Dear colleague,

Does the free energy of a transverse-field Ising magnet rise or fall when you change one condition, and by how much? I answer for five changes, first by reasoning from the Peierls inequality and then by calculation. In place of your LiHoF₄ crystal I take a model magnet with assumed parameters, so every number below belongs to the model.

The model is a ring of N spins ½, with N even and at least 4, and

H = −J Σᵢ σᶻᵢσᶻᵢ₊₁ − Γ Σᵢ σˣᵢ.

The σ are Pauli matrices, site N + 1 is site 1, J > 0 is the coupling and Γ > 0 is the transverse field expressed as an energy. I set Boltzmann's constant to 1, so that energies are in kelvin and β = 1/T, with T > 0. In canonical equilibrium Z = Tr exp(−βH) and F = −T ln Z, and a change of F at fixed T is the reversible work done on the spins. For finite N, F is analytic in J and Γ and can be expanded in them.

Unless I say otherwise, the numbers refer to N = 4, T = 1 K, an assumed J = 1 K and an assumed Γ = 0.5 K. "Diagonalisation" means a calculation with the full 16 × 16 matrix H.

The inequality and a sign rule

Let H have eigenvalues Eₖ and orthonormal eigenvectors ψₖ. Take any orthonormal set φₙ, complete or not, and write Hₙₙ = ⟨φₙ|H|φₙ⟩ and cₙₖ = |⟨ψₖ|φₙ⟩|². For each n the cₙₖ sum to 1, and Hₙₙ = Σₖ cₙₖEₖ. The exponential is strictly convex, so Jensen's inequality gives

exp(−βHₙₙ) ≤ Σₖ cₙₖ exp(−βEₖ).

Sum over n and use Bessel's inequality, Σₙ cₙₖ ≤ 1. The result is the Peierls inequality,

Z ≥ Σₙ exp(−βHₙₙ), or F ≤ −T ln Σₙ exp(−βHₙₙ).   (1)

Jensen's step is an equality when each φₙ has all its weight at one energy, and Bessel's step is an equality for every k when the set is complete. Thus (1) is an equality if and only if the φₙ form a complete eigenbasis of H.

Now write H = H′ + V with V ≠ 0, and suppose that H′ has a complete orthonormal eigenbasis in which every diagonal element of V vanishes. In that basis the bound (1) equals the free energy F′ of H′. Equality would make each basis state an eigenvector of V with eigenvalue zero, which contradicts V ≠ 0. Hence the sign rule: a perturbation with no diagonal elements in an eigenbasis of H′ lowers the free energy, F < F′.

Change 1. You switch on the transverse field

Take the σᶻ product basis, labelled by the eigenvalues sᵢ = ±1 of all the σᶻᵢ. It diagonalises the coupling. Each σˣᵢ flips a spin and has no diagonal elements, so the field lowers F.

The sum in (1) is here the partition function at Γ = 0. Its transfer matrix has exp(βJ) on the diagonal and exp(−βJ) off it, with eigenvalues 2 cosh βJ and 2 sinh βJ, so

Z₀ = (2 cosh βJ)^N + (2 sinh βJ)^N.

With F₀ = −T ln Z₀, the drop D = F₀ − F is positive at every temperature.

For its size we need a basis that responds to Γ. Keep the odd spins in σᶻ eigenstates. An even spin between neighbours s and s′ then has the Hamiltonian −J(s + s′)σᶻ − Γσˣ, with levels ±√[J²(s + s′)² + Γ²]; put it in either eigenstate. These products form a complete orthonormal eigenbasis of the ring with the field on the even sites alone. Summing over the two levels of an even spin gives the weights

a = 2 cosh[β√(4J² + Γ²)] for parallel neighbours,
b = 2 cosh βΓ for antiparallel neighbours.

The N/2 odd spins form a ring whose transfer matrix has eigenvalues a + b and a − b, so

Z₁ = (a + b)^(N/2) + (a − b)^(N/2).

The field on the odd sites changes their σᶻ labels and has no diagonal elements in this basis. With F₁ = −T ln Z₁, two uses of the sign rule give F < F₁ < F₀. The drop D therefore exceeds F₀ − F₁, which I call the guaranteed drop.

To second order in Γ, ln a grows by βΓ² tanh(2βJ)/(4J) and ln b by β²Γ²/2. The weight b occurs with the probability w that the two neighbours of a site are antiparallel. Evaluating w = (2/N) ∂ ln Z₁/∂ ln b at Γ = 0 gives

w = (1 − t²)(1 − t^(N−2))/[2(1 + t^N)], with t = tanh βJ.

Hence F₀ − F₁ = NχΓ²/4 + O(Γ⁴), where

χ = (1 − w) tanh(2βJ)/(2J) + wβ.   (2)

A symmetry turns this into the full second-order effect. Give each site its own field Γᵢ. The unitary transformation σᶻᵢ reverses Γᵢ and leaves the rest of H unchanged, so F is even in each Γᵢ separately. Its second-order term is a sum of squares Γᵢ², with equal coefficients because all sites are equivalent. A field on all sites thus gives twice the second-order drop of a field on half of them:

D = NχΓ²/2 + O(Γ⁴).   (3)

Since ⟨Σᵢ σˣᵢ⟩ = −∂F/∂Γ, χ is the zero-field transverse susceptibility per spin.

Per spin, the guaranteed drop is 0.0319 K and (3) predicts 0.0645 K. Diagonalisation gives 0.0647 K. The guarantee covers about half of the drop, and the second-order prediction is within one per cent of it.

Change 2. You switch on the coupling

Hold Γ fixed and start from J = 0, where Z = (2 cosh βΓ)^N. The σˣ product basis diagonalises this Hamiltonian. Each bond σᶻᵢσᶻᵢ₊₁ flips two σˣ labels and has no diagonal elements. The sign rule says that the coupling lowers F, and it says the same if J is made negative.

For the size, group the spins into N/2 neighbouring pairs and diagonalise each pair with its internal bond. In the σˣ labels the pair Hamiltonian splits into two blocks. The states ++ and −− have diagonal elements −2Γ and 2Γ, the states +− and −+ have diagonal elements zero, and in each block the off-diagonal element is −J. The levels are ±√(J² + 4Γ²) and ±J.

A single σᶻ maps each block onto the other, so its expectation value vanishes in all four pair states. The bonds between pairs therefore have no diagonal elements in the basis of products of pair states, and (1) gives

Z > Z₂ = {2 cosh[β√(J² + 4Γ²)] + 2 cosh βJ}^(N/2).

The guaranteed drop is T ln[Z₂/(2 cosh βΓ)^N]. To second order in J it equals (NJ²/8Γ)[tanh βΓ + βΓ/cosh² βΓ].

Now give each bond its own coupling. The transformation σˣᵢ reverses the two bonds that meet at site i. For any two distinct bonds some site touches just one of them, so F has no mixed second-order terms, and it has no linear terms either. Transforming all even sites reverses every bond, so F is even in J. Doubling the effect of half the bonds then gives

F(J = 0) − F(J) = (NJ²/4Γ)[tanh βΓ + βΓ/cosh² βΓ] + O(J⁴).   (4)

For an assumed weak coupling J = 0.25 K, the guaranteed drop per spin is 0.0133 K and (4) predicts 0.0267 K. Diagonalisation gives 0.0272 K, for either sign of J.

Change 3. You change the temperature

Return to J = 1 K and ask how the drop D of Change 1 depends on T. The inequality fixes its sign at each temperature, and (2) and (3) fix the trend of its second-order term.

Equation (2) is an average over two kinds of spin. A spin between parallel neighbours has the susceptibility tanh(2βJ)/(2J). A spin between antiparallel neighbours feels no longitudinal field and has the susceptibility β, which is larger because tanh x < x for x > 0. Warming a cold ring creates spins of the second kind, while it reduces the susceptibility of both kinds.

For βJ → ∞ we have w ≈ 2(N − 2) exp(−4βJ) and tanh 2βJ ≈ 1 − 2 exp(−4βJ), so that

2Jχ − 1 ≈ [2(N − 2)(2βJ − 1) − 2] exp(−4βJ).

The bracket is positive at large βJ, so χ initially rises above its zero-temperature value 1/(2J). For βJ → 0 both susceptibilities approach 1/T, and χ falls towards zero. I therefore predict that the second-order drop NχΓ²/2 first grows on warming, passes through a maximum and then shrinks. The calculated drops per spin, in kelvin, are:

T = 0.5 K: guaranteed 0.0309, second order 0.0627, diagonalisation 0.0637
T = 1 K: guaranteed 0.0319, second order 0.0645, diagonalisation 0.0647
T = 4 K: guaranteed 0.0149, second order 0.0299, diagonalisation 0.0299

The middle temperature has the largest of the three drops, both at second order and by diagonalisation. Since the entropy is S = −∂F/∂T, the field changes it by ∂D/∂T. At a given T, a field weak enough for the Γ² term to dominate ∂D/∂T thus raises the entropy where χ grows with T and lowers it where χ falls.

The drop per spin is plotted against temperature for N = 4, J = 1 K and Γ = 0.5 K. The second-order curve rises from its zero-temperature value Γ²/(4J) = 0.0625 K to a shallow maximum near T = J and then falls, and diagonalisation follows it closely, lying slightly higher in the cold ring. The guaranteed drop is about half of the full drop over the whole range.

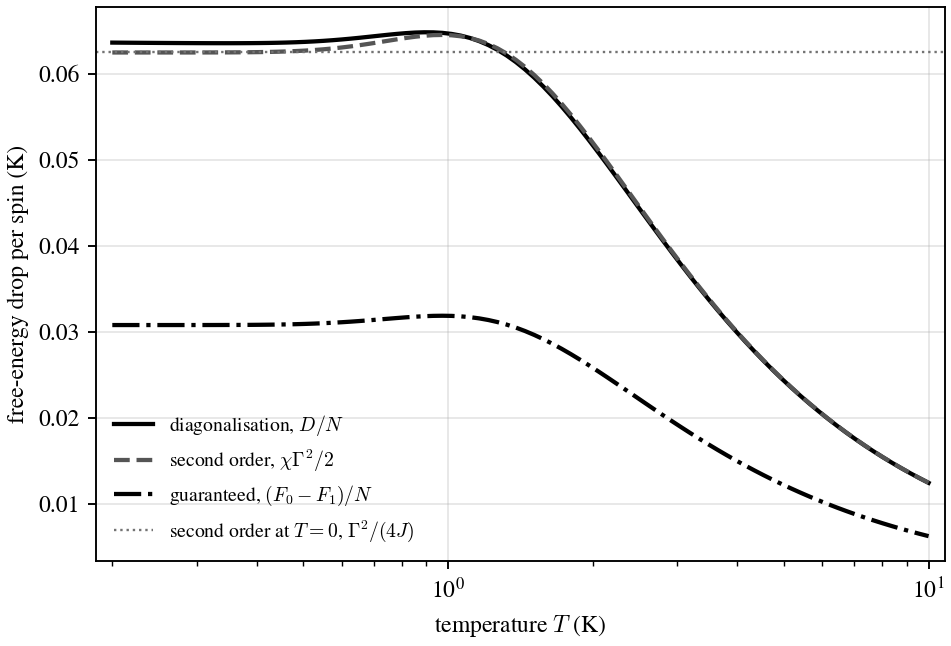

Change 4. You measure every σᶻ and discard the record

Let the measurement be instantaneous and projective, with the field on. It replaces the thermal state ρ = exp(−βH)/Z by its diagonal part in the σᶻ product basis, with probabilities qₙ = ρₙₙ. For any state define the entropy S = −Tr ρ ln ρ, the energy E = Tr ρH and the free energy Φ = E − TS. In the thermal state Φ = F.

Introduce the Peierls weights pₙ = exp(−βHₙₙ)/Z₀ of this basis. Substituting Hₙₙ = F₀ − T ln pₙ gives, after the measurement,

Φ = Σₙ qₙHₙₙ + T Σₙ qₙ ln qₙ = F₀ + T Σₙ qₙ ln(qₙ/pₙ).

The last sum is a relative entropy, which is non-negative by Gibbs' inequality. The measurement therefore raises Φ by

ΔΦ = D + T Σₙ qₙ ln(qₙ/pₙ) ≥ D > 0.

The gap D in the Peierls inequality is thus a lower bound on the free energy that the measurement puts into the spins.

The product of all σᶻᵢ reverses Γ and leaves the diagonal elements of ρ unchanged, so qₙ − pₙ is of order Γ². These differences sum to zero, which makes the relative entropy quadratic in them and hence of order Γ⁴. It follows that ΔΦ = NχΓ²/2 + O(Γ⁴).

The measurement preserves the coupling energy, which is diagonal, and removes the transverse energy −Γ⟨Σᵢ σˣᵢ⟩. Using (3) and TΔS = ΔE − ΔΦ, we find

ΔE = −Γ ∂F/∂Γ = NχΓ² + O(Γ⁴),
TΔS = NχΓ²/2 + O(Γ⁴).

At leading order, half of the energy you supply appears as TΔS and half as free energy. Per spin I predict ΔE = 0.129 K and TΔS = ΔΦ = 0.0645 K. The full matrix ρ gives ΔE = 0.130 K, TΔS = 0.0600 K and ΔΦ = 0.0698 K. The last value lies above the bound D/N = 0.0647 K.

Change 5. You keep just the two aligned states

This change concerns the trial set and leaves the magnet as it is. Inequality (1) holds for an incomplete set, but removing positive terms from the sum raises the bound. The two fully aligned product states have Hₙₙ = −NJ and give

F < −NJ − T ln 2.

The lowest omitted states have two antiparallel bonds, which cost 4J together and can be placed in N(N − 1)/2 ways. When their total weight is small, the bound should therefore rise above F₀ by about T[N(N − 1)/2] exp(−4βJ), or 0.0275 K per spin.

A ring has an even number of antiparallel bonds, so for N = 4 the complete count is

Z₀ = 2 exp(4βJ)[1 + 6 exp(−4βJ) + exp(−8βJ)].

The rise is T times the logarithm of the square bracket, or 0.0261 K per spin. The distance of the bound from F grows from 0.0647 K to 0.0909 K per spin. Because the shortened bound lies above F₀, it no longer implies F < F₀: the proof in Change 1 that the transverse field lowers the free energy uses the completeness of the product basis.

With best regards